# A 54.7° tilt does not by itself remove the dipole term

**The claim:** "Tilt the X-ray beam 54.7° from the z axis, magnetise the sample along the beam, and the magnetic dipole term drops out. The XMCD spin sum rule then gives the true spin, whatever orbital holds the d hole."

The maps below test this for a model d⁹ ion with one hole in a real mixture of z² and x²−y², evaluated from the sum rule in closed form. Here x² and y² mean the z² orbital turned to point along x or y. The orbital stays fixed as beam and spin turn together, and valence spin–orbit coupling is left out. A value of 1 means that the rule returns the true spin.

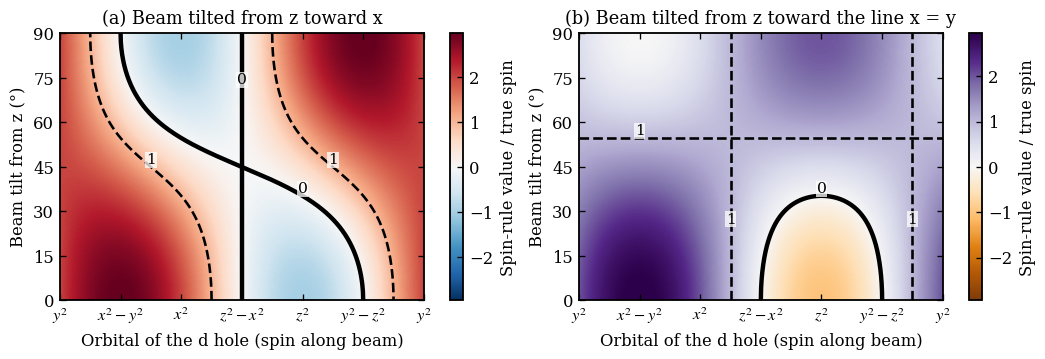

Panel (b) seems to prove the claim. Its horizontal dashed line, at just under 55°, marks the value 1 for every orbital on the axis.

Now follow the same height across panel (a), where the beam tilts toward x instead. No horizontal contour is there. The dashed curves cross this height only at x²−y² and z². At x² you meet the solid curve: the hole carries its full spin, and the rule returns zero. At y² the colour corresponds to 2, twice the true spin.

**What the tilt leaves behind**

The dipole term measures the quadrupole of the spin density along the beam. For these orbitals, with $n_x, n_y, n_z$ the components of the unit vector along the beam,

$$\frac{\text{spin-rule value}}{\text{true spin}} = 1 + q_x n_x^2 + q_y n_y^2 + q_z n_z^2, \qquad q_x+q_y+q_z=0 .$$

The coefficients $q_i$ depend on the orbital, and the x² column of panel (a) supplies them. At the bottom, with the beam along z, the value is 2, so $q_z=+1$. At the top, with the beam along x, it is −1, so $q_x=-2$. The zero sum then requires $q_y=+1$.

At 54.7°, $n_z^2=1/3$ in both panels. The remaining 2/3 is distributed differently:

- **Toward x = y:** $n_x^2=n_y^2=1/3$. The correction is $(-2+1+1)/3=0$, and the same cancellation works for any $q_i$ that sum to zero.
- **Toward x:** $n_x^2=2/3$ and $n_y^2=0$. The correction is $-4/3+1/3=-1$, which cancels the spin completely.

So the tilt alone removes only the part of the quadrupole that is axial about z. The difference between x and y survives unless the azimuth removes it too. The holes z² and x²−y² have no such difference in their quadrupole, which is why they pass the test in both panels.

The zero at x² also has a geometric reading. A beam tilted 54.7° from z toward x lies only 35.3° from x, the orbital's own axis. Panel (b) shows the same situation for z²: the solid arch peaks there at about 35°.

**A flat angular scan is no safeguard**

One might hope to notice the trouble by varying the tilt. In panel (a), however, the y² edge keeps the value 2 from bottom to top, and the vertical solid line at z²−x² keeps the value 0. In both cases the quadrupole is the same along z and x, so a scan in that plane sees no anisotropy while the spin is wrong throughout.

**The claim that survives**

For the holes drawn here, 54.7° works when the beam also points along the cube diagonal, x = y = z. Otherwise, one can average two measurements at this tilt, one toward x and one toward y. For the x² hole they give 0 and 2, whose mean is 1.

Even the diagonal is not safe for every d hole. A hole in an equal, real mixture of xz and yz has a quadrupole term proportional to $n_xn_y$, which the formula above lacks and which does not vanish along that direction.